\section*{Additive concentration that reverses the (110)/(100) etch-rate order}

\subsection*{Problem}

Silicon is etched at fixed temperature in 5 mol/L KOH containing dissolved tert-butanol at concentration $c$. Consider a model of this system with the following premises.
\begin{itemize}
\item On each face $i$, with $i=110$ or $100$, the additive adsorbs on equivalent, independent sites, one molecule per site. The coverage $\theta_i$ is set by the balance of adsorption and desorption.
\item A covered site does not etch. Uncovered sites etch as they do without the additive.
\item The KOH concentration stays fixed, and $c$ is uniform up to the surface.
\end{itemize}
Let $R_i^0$ be the additive-free etch rate normal to face $i$, and $K_i$ its adsorption constant. All four values below are assumed parameters of the model.

\begin{center}
\begin{tabular}{lcc}
Face & $R_i^0$ (nm/s) & $K_i$ (L/mol) \\
\hline
(110) & 15 & 8 \\
(100) & 10 & 2
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive the concentration $c^*$ at which the two rates are equal, and the condition for it to exist when $R_{110}^0>R_{100}^0$.
\item[(b)] Calculate $c^*$ and the common rate.
\item[(c)] Calculate both rates at $c=0.3$ mol/L and state which face etches faster.
\item[(d)] A second model additive has the same $K_{100}$ but an assumed $K_{110}=2.5$ L/mol. Can it reverse the rate order?
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Crossing concentration.} With adsorption and desorption rate constants $k_{\mathrm a,i}$ and $k_{\mathrm d,i}$, the balance on face $i$ is
\begin{equation}
k_{\mathrm a,i}\,c\,(1-\theta_i)=k_{\mathrm d,i}\,\theta_i .
\end{equation}
Setting $K_i=k_{\mathrm a,i}/k_{\mathrm d,i}$ and solving for the coverage gives
\begin{equation}
\theta_i=\frac{K_i c}{1+K_i c}.
\end{equation}
The fraction $1-\theta_i$ of the sites etches, so
\begin{equation}
R_i(c)=R_i^0(1-\theta_i)=\frac{R_i^0}{1+K_i c}.
\label{eq:rate}
\end{equation}
Equating the two rates and multiplying by both denominators yields
\begin{equation}
R_{110}^0(1+K_{100}c^*)=R_{100}^0(1+K_{110}c^*).
\end{equation}
Collecting the terms in $c^*$,
\begin{equation}
R_{110}^0-R_{100}^0=c^*\left(R_{100}^0K_{110}-R_{110}^0K_{100}\right),
\label{eq:linear}
\end{equation}
and therefore
\begin{equation}
c^*=\frac{R_{110}^0-R_{100}^0}{R_{100}^0K_{110}-R_{110}^0K_{100}} .
\label{eq:cstar}
\end{equation}
For $R_{110}^0>R_{100}^0$ the left side of Eq.~(\ref{eq:linear}) is positive. A positive solution then exists if and only if the bracket is positive, that is,
\begin{equation}
\frac{K_{110}}{K_{100}}>\frac{R_{110}^0}{R_{100}^0}.
\label{eq:condition}
\end{equation}

To show that the order reverses at $c^*$, form the rate ratio and its derivative:
\begin{equation}
\rho(c)=\frac{R_{110}(c)}{R_{100}(c)}=\frac{R_{110}^0}{R_{100}^0}\,\frac{1+K_{100}c}{1+K_{110}c},
\qquad
\frac{d\rho}{dc}=\frac{R_{110}^0}{R_{100}^0}\,\frac{K_{100}-K_{110}}{(1+K_{110}c)^2}.
\label{eq:ratio}
\end{equation}
Condition~(\ref{eq:condition}) with $R_{110}^0>R_{100}^0$ implies $K_{110}>K_{100}$. Hence $\rho$ decreases with $c$: (110) is faster below $c^*$, and (100) is faster above it.

\textbf{(b) Numerical crossing.} The ratio of adsorption constants is 4, which exceeds the ratio of additive-free rates, 1.50. The crossing therefore exists. Equation~(\ref{eq:cstar}) gives
\begin{equation}
\begin{aligned}
c^*&=\frac{(15-10)\ \mathrm{nm/s}}
{(10\ \mathrm{nm/s})(8\ \mathrm{L/mol})-(15\ \mathrm{nm/s})(2\ \mathrm{L/mol})}\\
&=\frac{5\ \mathrm{nm/s}}{50\ \mathrm{nm\,L/(mol\,s)}}
=0.100\ \mathrm{mol/L}.
\end{aligned}
\end{equation}
Inserting $c^*$ into Eq.~(\ref{eq:rate}) for the two faces gives
\begin{equation}
\begin{aligned}
R_{110}(c^*)&=\frac{15\ \mathrm{nm/s}}{1+(8\ \mathrm{L/mol})(0.100\ \mathrm{mol/L})}=8.33\ \mathrm{nm/s},\\
R_{100}(c^*)&=\frac{10\ \mathrm{nm/s}}{1+(2\ \mathrm{L/mol})(0.100\ \mathrm{mol/L})}=8.33\ \mathrm{nm/s}.
\end{aligned}
\end{equation}
The equality confirms the crossing.

\textbf{(c) Rates above the crossing.} At $c=0.3$ mol/L,
\begin{equation}
\begin{aligned}
R_{110}&=\frac{15\ \mathrm{nm/s}}{1+(8\ \mathrm{L/mol})(0.3\ \mathrm{mol/L})}=4.41\ \mathrm{nm/s},\\
R_{100}&=\frac{10\ \mathrm{nm/s}}{1+(2\ \mathrm{L/mol})(0.3\ \mathrm{mol/L})}=6.25\ \mathrm{nm/s}.
\end{aligned}
\end{equation}
The ratio is $\rho=0.706$. The (100) face now etches faster, although both faces etch more slowly than without the additive.

\textbf{(d) Second additive.} Here $K_{110}/K_{100}=1.25$, which is smaller than $R_{110}^0/R_{100}^0=1.50$. Condition~(\ref{eq:condition}) fails, so no positive crossing concentration exists. The limit of Eq.~(\ref{eq:ratio}) at large $c$ shows the same result:
\begin{equation}
\lim_{c\to\infty}\rho(c)=\frac{R_{110}^0K_{100}}{R_{100}^0K_{110}}
=\frac{(15\ \mathrm{nm/s})(2\ \mathrm{L/mol})}{(10\ \mathrm{nm/s})(2.5\ \mathrm{L/mol})}
=1.20.
\end{equation}
Since $K_{110}>K_{100}$ for this additive too, $\rho$ falls from 1.50 towards 1.20 and stays above 1. The second additive narrows the difference in relative rate but cannot reverse the order within the model.

The (110) curve of the first additive crosses the (100) curve at $c^*=0.100$ mol/L, whereas the (110) curve of the second additive stays above it over the whole range shown. The curves are the rates of Eq.~(\ref{eq:rate}) against $c$ at 5 mol/L KOH, with $R_{110}^0=15$ nm/s, $R_{100}^0=10$ nm/s and $K_{100}=2$ L/mol held fixed, and $K_{110}=8$ L/mol for the first additive and 2.5 L/mol for the second.

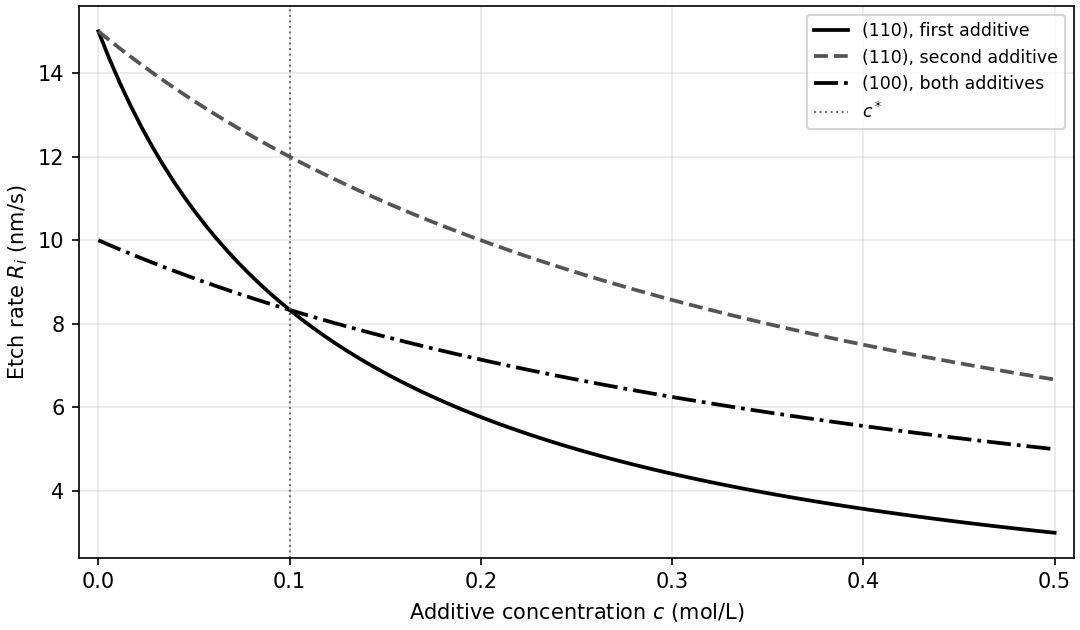

